# Does heat break the self-limit of surface charge-transfer doping?

**Student:** A layer of substoichiometric titanium oxide lies on MoS$_2$ and gives electrons to it. The zero-temperature result for the transferred density is

$$n_0=\frac{D}{A},\qquad A=\frac{1}{g_2}+\frac{e^2d}{\varepsilon}.$$

I want to use it in a warm transistor. Where does the zero temperature enter?

**Lecturer:** In two places, and we need the model to see them. The donors form a plane of areal density $N$ at distance $d$ from the channel plane. They share one level, which lies at energy $D>0$ above the conduction edge before any transfer. The channel has a constant density of states $g_2$ per area and energy, spin and valleys included, and starts empty. Both charges are treated as uniform sheets, no outside field acts, and no other states take part. The elementary charge is $e>0$, and $\varepsilon$ is the permittivity between the planes.

When $n$ electrons per area have moved, the donor plane carries $+en$ and the channel $-en$. The field between them is $en/\varepsilon$, so an electron's energy at the donors drops by $e^2nd/\varepsilon$ relative to the channel. Measured from the channel's conduction edge, the donor level is now

$$E_D(n)=D-\frac{e^2d}{\varepsilon}\,n .$$

**Student:** So far there is no temperature at all.

**Lecturer:** Right. It enters when we locate the Fermi level $\mu$, measured from the same edge. At zero temperature the channel is filled up to $\mu=n/g_2$. That is the first place. A level that is partly emptied at zero temperature must sit at the Fermi level, so $\mu=E_D(n)$. That is the second place. Equating the two expressions gives $An=D$, provided that $n_0<N$.

## Which of the two places matters?

**Student:** I would bet on neither. At fixed density, thermal corrections to the Fermi level of a degenerate electron gas start at $T^2$, and the coefficient contains the slope of the density of states. Here the slope is zero.

**Lecturer:** That argument covers the channel. Let us do it exactly. Integrating the Fermi function over a constant density of states gives

$$n=g_2k_BT\,\ln\!\left(1+e^{\mu/k_BT}\right).$$

Solving for the Fermi level,

$$\mu=\frac{n}{g_2}+k_BT\,\ln\!\left(1-e^{-n/(g_2k_BT)}\right).$$

For fixed $n>0$ the second term vanishes faster than any power of $T$ as $T\to0$. Your bet holds for the first place.

**Student:** Then the second place should behave the same way. The donors are electrons too.

**Lecturer:** They have no band of energies to fill. Each donor is either empty, with one state, or filled with one electron, with $\nu$ states of equal energy. For a single electron of either spin, $\nu=2$. The statistical weights are $1$ and $\nu e^{(\mu-E_D)/k_BT}$. The density of emptied donors equals the transferred density, so

$$n=\frac{N}{1+\nu e^{(\mu-E_D)/k_BT}} .$$

Solve this for the Fermi level:

$$\mu=E_D(n)+k_BT\,\ln\frac{N-n}{\nu n}.$$

The offset from the donor level is linear in $T$. The condition $\mu=E_D$ is the step that changes first.

**Student:** A logarithm times $k_BT$ looks like an entropy.

**Lecturer:** It is one. Choose which donors are empty and which of the $\nu$ states each filled donor occupies. With Stirling's formula for large numbers of donors, the entropy per area is

$$s(n)=k_B\left[N\ln N-n\ln n-(N-n)\ln(N-n)+(N-n)\ln\nu\right].$$

Its derivative is $s'(n)=k_B\ln[(N-n)/(\nu n)]$. The offset is therefore $T s'(n)$. If removing one more electron raises the donor entropy, this offset favours transfer. If it lowers the entropy, the offset opposes transfer.

## The first correction

**Student:** Then put the two Fermi levels together.

**Lecturer:** Equate them and use $D=An_0$. The result is

$$A(n-n_0)=k_BT\,[L(n)+C(n)],$$

with

$$L(n)=\ln\frac{N-n}{\nu n},\qquad C(n)=-\ln\!\left(1-e^{-n/(g_2k_BT)}\right).$$

$L$ comes from the donors and $C$ from the channel. This equation is exact within the model. For $T\to0$ at fixed $0<n_0<N$, the right side is already of first order in $T$ through its prefactor, so $L$ may be taken at $n_0$, and $C$ drops out. Hence

$$\boxed{\,n=n_0+\frac{k_BT}{A}\,\ln\frac{N-n_0}{\nu n_0}+O(T^2)\,}$$

**Student:** I expected heat to free more electrons. This logarithm can be negative.

**Lecturer:** It changes sign at $n_0=N/(1+\nu)$. For $\nu=2$ that means one third of the donors emptied. Below one third, the first correction adds electrons to the channel. Above one third, it returns electrons to the donors, because there emptying one more donor lowers the donor entropy.

**Student:** There is something else I dislike. The zero-temperature formula does not contain $N$, and this one does.

**Lecturer:** That is a real change in the self-limit. At zero temperature, adding donors beyond $n_0$ leaves the transfer unchanged. At finite temperature, $L(n)$ at any fixed $n$ grows without bound as $N$ increases, so the transferred density eventually passes any chosen value. For $N\gg n_0$ the first correction grows as $\ln N$, so the limit becomes a slow drift.

## The oxide on MoS$_2$

**Student:** Now numbers. Does it matter for my device?

**Lecturer:** We take the effective distance $d=$ 0.6 nm and treat the rest as a model of the stack. The assumed parameters are a relative permittivity of 4 between the planes, an initial offset $D=$ 0.3 eV, an effective mass of 0.5 free-electron masses, two spin states in each of 2 equivalent valleys, and $\nu=$ 2. The density of states is

$$g_2=\frac{2g_vm^*}{2\pi\hbar^2},$$

where $g_v$ is the number of valleys and $m^*$ the effective mass. Its value is 4.18 × 10¹⁴ eV$^{-1}$ cm$^{-2}$. The zero-temperature transfer follows as $n_0=$ 1.02 × 10¹³ cm$^{-2}$.

For the donors we assume two cases: a rich layer with $N=$ 10¹⁴ cm$^{-2}$ and a poor one with $N=$ 1.5 × 10¹³ cm$^{-2}$. At zero temperature the emptied fractions are 10.2 % and 67.7 %, one on each side of one third.

**Student:** And I can put 300 K into the boxed formula?

**Lecturer:** You can, but check its premise first. The channel term was dropped because $n_0/(g_2k_BT)$ was large. At 77 K this ratio is 3.66. At 300 K it is 0.941, so the channel is not degenerate there and $C$ has to be kept.

Since $An_0=D$, the relative contributions are easy to write. The donor term is $k_BT\,L(n_0)/D$, and the channel term is $k_BT\,C(n_0)/D$. The last column below solves the full equation for $n$ without expanding it.

| Donor layer | $T$ (K) | Donor term (% of $n_0$) | Channel term (% of $n_0$) | Full change (% of $n_0$) |
|---|---:|---:|---:|---:|
| rich | 77 | 3.29 | 0.057 | 3.26 |
| rich | 300 | 12.8 | 4.27 | 15.0 |
| poor | 77 | −3.17 | 0.057 | −2.91 |
| poor | 300 | −12.4 | 4.27 | −6.16 |

**Student:** In the warm rows the two terms do not add up to the last column. Have we lost something?

**Lecturer:** We evaluated both terms at $n_0$, but the full equation evaluates them at the final $n$. Both $L(n)$ and $C(n)$ fall as $n$ rises. Suppose their sum at $n_0$ is positive. Then $n$ exceeds $n_0$, and the sum at the final $n$ is smaller than it was at $n_0$. If the sum at $n_0$ is negative, $n$ lies below $n_0$, and the sum has moved back towards zero. In both cases the change is smaller in size than the sum of the two terms.

**Student:** Could the equation have several solutions, so that you picked a convenient one?

**Lecturer:** No. Its left side rises with $n$ and its right side falls. The right side tends to $+\infty$ as $n\to0$ and to $-\infty$ as $n\to N$. The two sides therefore meet once between $0$ and $N$.

**Student:** The channel term is positive in every row. Does it move the one-third rule?

**Lecturer:** It does. The temperature has no net effect when $L(n_0)+C(n_0)=0$. Taking the exponential of this condition gives

$$\frac{n_0}{N}=\frac{1}{1+\nu\left(1-e^{-n_0/(g_2k_BT)}\right)} .$$

As $T\to0$ at fixed $n_0$, this returns $1/(1+\nu)$. For our $n_0$ at 300 K, the balance lies at an emptied fraction of 45.1 %, or $N=$ 2.25 × 10¹³ cm$^{-2}$. A richer donor layer gains transfer on heating from zero temperature to 300 K, and a poorer one loses it.

The transferred density $n$ from the full equation is plotted against the donor density $N$ at 77 K and 300 K, with $D=$ 0.3 eV, $d=$ 0.6 nm, $\nu=$ 2, a relative permittivity of 4, an effective mass of 0.5 free-electron masses and 2 valleys held fixed. Instead of staying at the zero-temperature value $n_0$, each curve starts below it for poor donor layers and slowly rises past it for rich ones. At 300 K the crossing lies at the balance density $N=$ 2.25 × 10¹³ cm$^{-2}$.

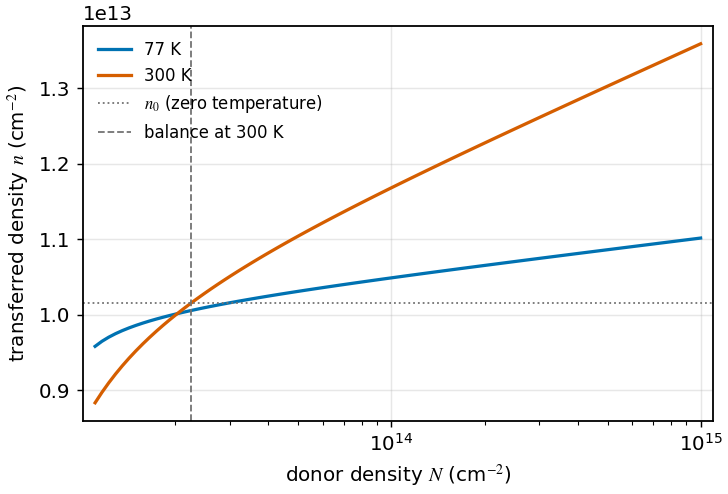

**Student:** So what do I write beside the zero-temperature formula?

**Lecturer:** Write that a partly emptied level was placed exactly at the Fermi level. Dropping that condition shifts the transfer by $k_BT\ln[(N-n_0)/(\nu n_0)]/A$ to first order. For the rich model layer at 300 K, this first correction is 12.8 % of $n_0$. With the channel's thermal term and the feedback included, the density changes from 1.02 × 10¹³ to 1.17 × 10¹³ cm$^{-2}$. For the poor layer it changes to 9.53 × 10¹² cm$^{-2}$. These are results of the assumed model, and the donor density decides their sign.